# Quadratic Stark shift of a parabolic state

## 1. Premises and conventions

1. A spinless, nonrelativistic electron moves in the field of a point nucleus of charge $Ze$, fixed at the origin.
2. A uniform static electric field $\mathcal E$ points along $+z$. The electron has charge $-e$, so its potential energy in this field is $+e\mathcal E z$.
3. Atomic units are used: lengths in Bohr radii $a_0$, energies in hartrees $E_h$, and the field as $F=e\mathcal E a_0/E_h$.

The Schrödinger equation is then

$$\left(-\tfrac12\nabla^2-\frac Zr+Fz\right)\psi=E\psi . \tag{1}$$

For $F\neq0$ the potential energy has no lower bound at large distances. The energy is therefore defined here by its Rayleigh–Schrödinger series, a formal power series in $F$ that starts from a bound level and has a normalisable correction to the wave function in each order:

$$E=E^{(0)}+\Delta E^{(1)}+\Delta E^{(2)}+O(F^3).$$

The quantity to be found is $\Delta E^{(2)}$, the term proportional to $F^2$.

## 2. Separation in parabolic coordinates

Define $\xi=r+z$ and $\eta=r-z$, both non-negative, and let $\varphi$ be the azimuth. Then

$$r=\frac{\xi+\eta}{2},\qquad z=\frac{\xi-\eta}{2},\qquad x+iy=\sqrt{\xi\eta}\,e^{i\varphi}.$$

The line element is

$$dl^2=\frac{\xi+\eta}{4\xi}\,d\xi^2+\frac{\xi+\eta}{4\eta}\,d\eta^2+\xi\eta\,d\varphi^2 .$$

The coordinates are thus orthogonal, with volume element $\tfrac14(\xi+\eta)\,d\xi\,d\eta\,d\varphi$ and Laplacian

$$\nabla^2=\frac{4}{\xi+\eta}\left[\partial_\xi(\xi\,\partial_\xi)+\partial_\eta(\eta\,\partial_\eta)\right]+\frac{1}{\xi\eta}\,\partial_\varphi^2 .$$

Put $\psi=U(\xi)W(\eta)e^{im\varphi}$, where $m$ is an integer because $\psi$ is single-valued. Multiply (1) by $-\tfrac12(\xi+\eta)$, divide by $\psi$ and collect all terms on one side:

$$\frac{(\xi U')'}{U}+\frac{(\eta W')'}{W}-\frac{m^2}{4}\left(\frac1\xi+\frac1\eta\right)+\frac E2(\xi+\eta)-\frac F4(\xi^2-\eta^2)+Z=0 .$$

The terms in $\xi$ and the terms in $\eta$ depend on independent variables, so each group is a constant. Call these constants $-\beta_1$ and $-\beta_2$:

$$(\xi U')'+\left(\frac E2\xi+\beta_1-\frac{m^2}{4\xi}-\frac F4\xi^2\right)U=0, \tag{2}$$

$$(\eta W')'+\left(\frac E2\eta+\beta_2-\frac{m^2}{4\eta}+\frac F4\eta^2\right)W=0, \tag{3}$$

$$\beta_1+\beta_2=Z. \tag{4}$$

At fixed $E$, equations (2) and (3) are eigenvalue problems for $\beta_1$ and $\beta_2$. Condition (4) then determines $E$.

## 3. Reduction to one eigenvalue problem

For $E<0$ define

$$\varepsilon=\sqrt{-2E},\qquad \lambda=\frac{F}{4\varepsilon^3}.$$

Substitute $t=\varepsilon\xi$ in (2), write $U(\xi)=u(t)$ and divide by $\varepsilon$. The result is

$$(K+\lambda t^2)\,u=\kappa u,\qquad K=-\frac{d}{dt}\,t\,\frac{d}{dt}+\frac t4+\frac{m^2}{4t}, \tag{5}$$

with $\kappa=\beta_1/\varepsilon$. With $t=\varepsilon\eta$, equation (3) takes the same form, with $\lambda$ replaced by $-\lambda$ and $\kappa=\beta_2/\varepsilon$. One calculation of $\kappa(\lambda)$ therefore gives both separation constants.

The functions are required to be regular at $t=0$ and to decay at infinity. The boundary terms of an integration by parts then vanish, and $K$ is symmetric in the scalar product $\int_0^\infty u\,v\,dt$.

## 4. The unperturbed problem

Let $\mu=|m|$. For $\lambda=0$ the substitution $u=t^{\mu/2}e^{-t/2}w(t)$ turns (5) into Laguerre's equation,

$$t\,w''+(\mu+1-t)\,w'+\left(\kappa-\frac{\mu+1}{2}\right)w=0 .$$

Its regular solution grows like $e^t$ times a power of $t$, which makes $u$ non-normalisable, unless the last bracket is an integer $k=0,1,2,\dots$ Hence

$$\kappa^{(0)}=k+\frac{\mu+1}{2}\equiv b,\qquad u_k=\sqrt{\frac{k!}{(k+\mu)!}}\;t^{\mu/2}e^{-t/2}L_k^{\mu}(t). \tag{6}$$

Here $L_k^\mu$ is the associated Laguerre polynomial of degree $k$, in the convention $L_k^\mu(0)=\binom{k+\mu}{k}$. The $u_k$ form a complete orthonormal set.

At fixed $m$ each eigenvalue in (6) is simple. Non-degenerate perturbation theory therefore applies to (5), even when the energy level of the atom is degenerate.

## 5. Matrix elements of the perturbation

The Laguerre recurrence

$$tL_k^\mu=(2k+\mu+1)L_k^\mu-(k+1)L_{k+1}^\mu-(k+\mu)L_{k-1}^\mu$$

becomes, with the normalisation in (6),

$$t\,u_k=2b\,u_k-c_{k+1}u_{k+1}-c_k u_{k-1},\qquad c_k=\sqrt{k(k+\mu)} . \tag{7}$$

In terms of the value of $b$ that belongs to $k$,

$$c_k^2=\left(b-\tfrac12\right)^2-\frac{m^2}{4},\qquad c_{k+1}^2=\left(b+\tfrac12\right)^2-\frac{m^2}{4}.$$

Apply (7) twice, noting that $b$ changes by $\pm1$ when $k$ does. The diagonal element is

$$(t^2)_{kk}=4b^2+c_k^2+c_{k+1}^2=6b^2+\frac{1-m^2}{2}. \tag{8}$$

The off-diagonal elements are

$$(t^2)_{k+1,k}=-4\left(b+\tfrac12\right)c_{k+1},\qquad (t^2)_{k-1,k}=-4\left(b-\tfrac12\right)c_k,$$

$$(t^2)_{k+2,k}=c_{k+1}c_{k+2},\qquad (t^2)_{k-2,k}=c_{k-1}c_k .$$

All others vanish, since each application of (7) changes the index by at most one. Terms that would refer to a negative index contain the factor $c_0=0$, so the formulas below hold for $k=0$ and $k=1$ as well.

## 6. The separation constants to second order

Write $\kappa=b+\lambda\kappa^{(1)}+\lambda^2\kappa^{(2)}+O(\lambda^3)$. The first-order coefficient $\kappa^{(1)}$ is the diagonal element (8). The unperturbed eigenvalues have unit spacing, so the second-order coefficient is

$$\kappa^{(2)}=\sum_{j\ne k}\frac{(t^2)_{jk}^2}{k-j}.$$

The terms $j=k\mp1$ contribute

$$16\left[\left(b-\tfrac12\right)^2c_k^2-\left(b+\tfrac12\right)^2c_{k+1}^2\right]=-64b^3-16b+8m^2b .$$

For the terms $j=k\mp2$ introduce

$$P(v)=\left[\left(v-\tfrac12\right)^2-\frac{m^2}{4}\right]\left[\left(v+\tfrac12\right)^2-\frac{m^2}{4}\right]=v^4-\frac{1+m^2}{2}\,v^2+\frac{(1-m^2)^2}{16}.$$

Then $c_{k-1}^2c_k^2=P(b-1)$ and $c_{k+1}^2c_{k+2}^2=P(b+1)$, and these terms contribute

$$\tfrac12\left[P(b-1)-P(b+1)\right]=-4b^3-3b+m^2b .$$

Adding the two contributions gives

$$\kappa=b+\lambda\left(6b^2+\frac{1-m^2}{2}\right)-\lambda^2\,b\left(68b^2+19-9m^2\right)+O(\lambda^3). \tag{9}$$

## 7. Imposing $\beta_1+\beta_2=Z$

Let $k=n_1$ in the $\xi$ equation and $k=n_2$ in the $\eta$ equation, so that $b_i=n_i+\tfrac12(\mu+1)$. The parabolic state is labelled by $(n_1,n_2,m)$. Define

$$n=b_1+b_2=n_1+n_2+|m|+1,\qquad q=b_1-b_2=n_1-n_2 .$$

Since $b_{1,2}=\tfrac12(n\pm q)$,

$$b_1^2-b_2^2=nq,\qquad b_1^3+b_2^3=\tfrac14\,n\,(n^2+3q^2).$$

Add (9) taken at $(b_1,\lambda)$ to (9) taken at $(b_2,-\lambda)$. The constant $\tfrac12(1-m^2)$ cancels in first order, while the second-order terms add. Condition (4) becomes

$$\frac Z\varepsilon=n+6nq\,\lambda-nG\lambda^2+O(\lambda^3),\qquad G=17n^2+51q^2-9m^2+19 .$$

Inserting $\lambda=F/(4\varepsilon^3)$ gives an implicit equation for $\varepsilon$:

$$Z=n\varepsilon+\frac{3nq\,F}{2\varepsilon^2}-\frac{nG\,F^2}{16\,\varepsilon^5}+O(F^3). \tag{10}$$

## 8. Solving for the energy

At $F=0$, equation (10) gives $\varepsilon=Z/n$. Put

$$\varepsilon=\frac Zn(1+s),\qquad f=\frac{n^3F}{Z^3},\qquad s=s_1f+s_2f^2+O(f^3).$$

After division by $Z$, equation (10) reads

$$0=s+\frac{3qf}{2(1+s)^2}-\frac{Gf^2}{16(1+s)^5}+O(f^3).$$

The second term is already of first order, so its denominator must be expanded as $(1+s)^{-2}=1-2s_1f+O(f^2)$. The third term is of second order, so $s$ may be set to zero in it. Equating the coefficients of $f$ and $f^2$ to zero gives

$$s_1=-\frac32\,q,\qquad s_2=3qs_1+\frac G{16}=\frac{G}{16}-\frac92\,q^2 .$$

The energy is

$$E=-\frac{\varepsilon^2}{2}=-\frac{Z^2}{2n^2}\left[1+2s_1f+(s_1^2+2s_2)f^2\right]+O(f^3),$$

in which

$$s_1^2+2s_2=\frac{G-54q^2}{8}=\frac{17n^2-3q^2-9m^2+19}{8}.$$

Restoring $F$ yields

$$E^{(0)}=-\frac{Z^2}{2n^2},\qquad \Delta E^{(1)}=\frac{3n(n_1-n_2)}{2Z}\,F,$$

and the required result,

$$\boxed{\;\Delta E^{(2)}=-\frac{n^4F^2}{16Z^4}\left[17n^2-3(n_1-n_2)^2-9m^2+19\right]\;} \tag{11}$$

## 9. Consequences

**Symmetry.** The shift (11) is unchanged under $m\to-m$ and under $n_1\leftrightarrow n_2$. The second operation reverses the linear shift.

**Sign.** From $|q|+|m|\le n-1$ it follows that $3q^2+9m^2\le9(n-1)^2$. The bracket in (11) is therefore at least $8n^2+18n+10$, and the quadratic shift is negative for every parabolic state.

The shift through second order, $\Delta E^{(1)}+\Delta E^{(2)}$, is compared with the linear shift alone as a function of the field $\mathcal E$, for the three states with $Z=1$, $n=3$ and $m=0$. The linear term splits them symmetrically according to $q=n_1-n_2$, and the quadratic term bends each level below its straight line. It lowers the states $q=\pm2$ by equal amounts, and the state $q=0$, which has no linear shift, by slightly more.

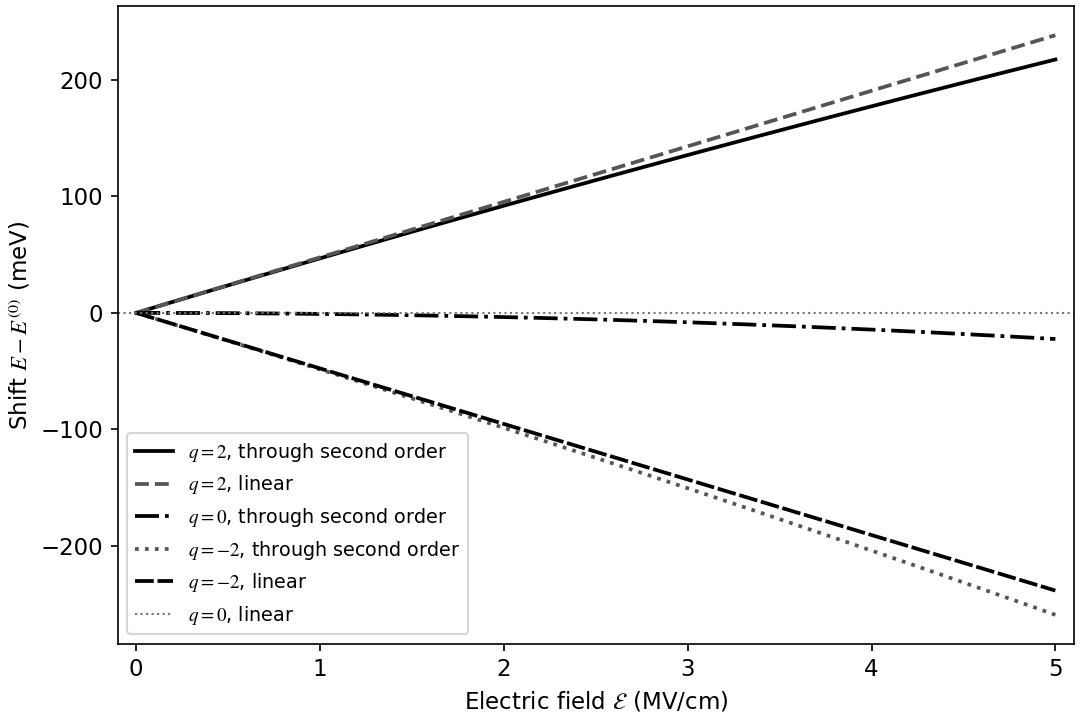

**Ground state.** For $n_1=n_2=m=0$ we have $n=1$. The linear shift vanishes and the bracket equals 36, so

$$\Delta E^{(2)}=-\frac94\,\frac{F^2}{Z^4}. \tag{12}$$

The polarisability $\alpha$, defined by $\Delta E^{(2)}=-\tfrac12\alpha F^2$, is $9/(2Z^4)$.

## 10. Check of the ground state in spherical coordinates

Take the normalised ground state $\psi_0\propto e^{-Zr}$ and write its first-order correction as $\psi_1=g(r)\cos\theta\,\psi_0$. With $H_0$ the Hamiltonian at zero field, the equation $(H_0-E^{(0)})\psi_1=-Fz\,\psi_0$ becomes

$$-\frac12\left(g''+\frac{2g'}{r}-\frac{2g}{r^2}\right)+Zg'=-Fr .$$

Substitution shows that it is solved by $g=-F\left[r/Z^2+r^2/(2Z)\right]$. The ground-state averages are $\langle\cos^2\theta\rangle=1/3$, $\langle r^2\rangle=3/Z^2$ and $\langle r^3\rangle=15/(2Z^3)$. Therefore

$$\Delta E^{(2)}=\langle\psi_0|Fz|\psi_1\rangle=-\frac{F^2}{3}\left(\frac{3}{Z^4}+\frac{15}{4Z^4}\right)=-\frac94\,\frac{F^2}{Z^4},$$

in agreement with (12).

## 11. Numerical illustration: ground-state hydrogen at 1 MV/cm

Take $Z=1$ and $\mathcal E$ = 1.0 × 10⁸ V/m. The atomic unit of field is $E_h/(ea_0)$ = 5.142 × 10¹¹ V/m, so $F$ = 1.945 × 10⁻⁴.

In SI units the polarisability is $\alpha=\tfrac92\,(4\pi\epsilon_0)\,a_0^3$ = 7.42 × 10⁻⁴¹ C m²/V, where $\epsilon_0$ is the vacuum permittivity.

The linear shift is zero, and (12) gives $\Delta E^{(2)}/E_h=-\tfrac94F^2$ = −8.51 × 10⁻⁸. With $E_h$ = 27.21 eV, the quadratic Stark shift of the ground state is

$\Delta E^{(2)}=-\tfrac12\alpha\mathcal E^2$ = **−2.32 × 10⁻⁶ eV**.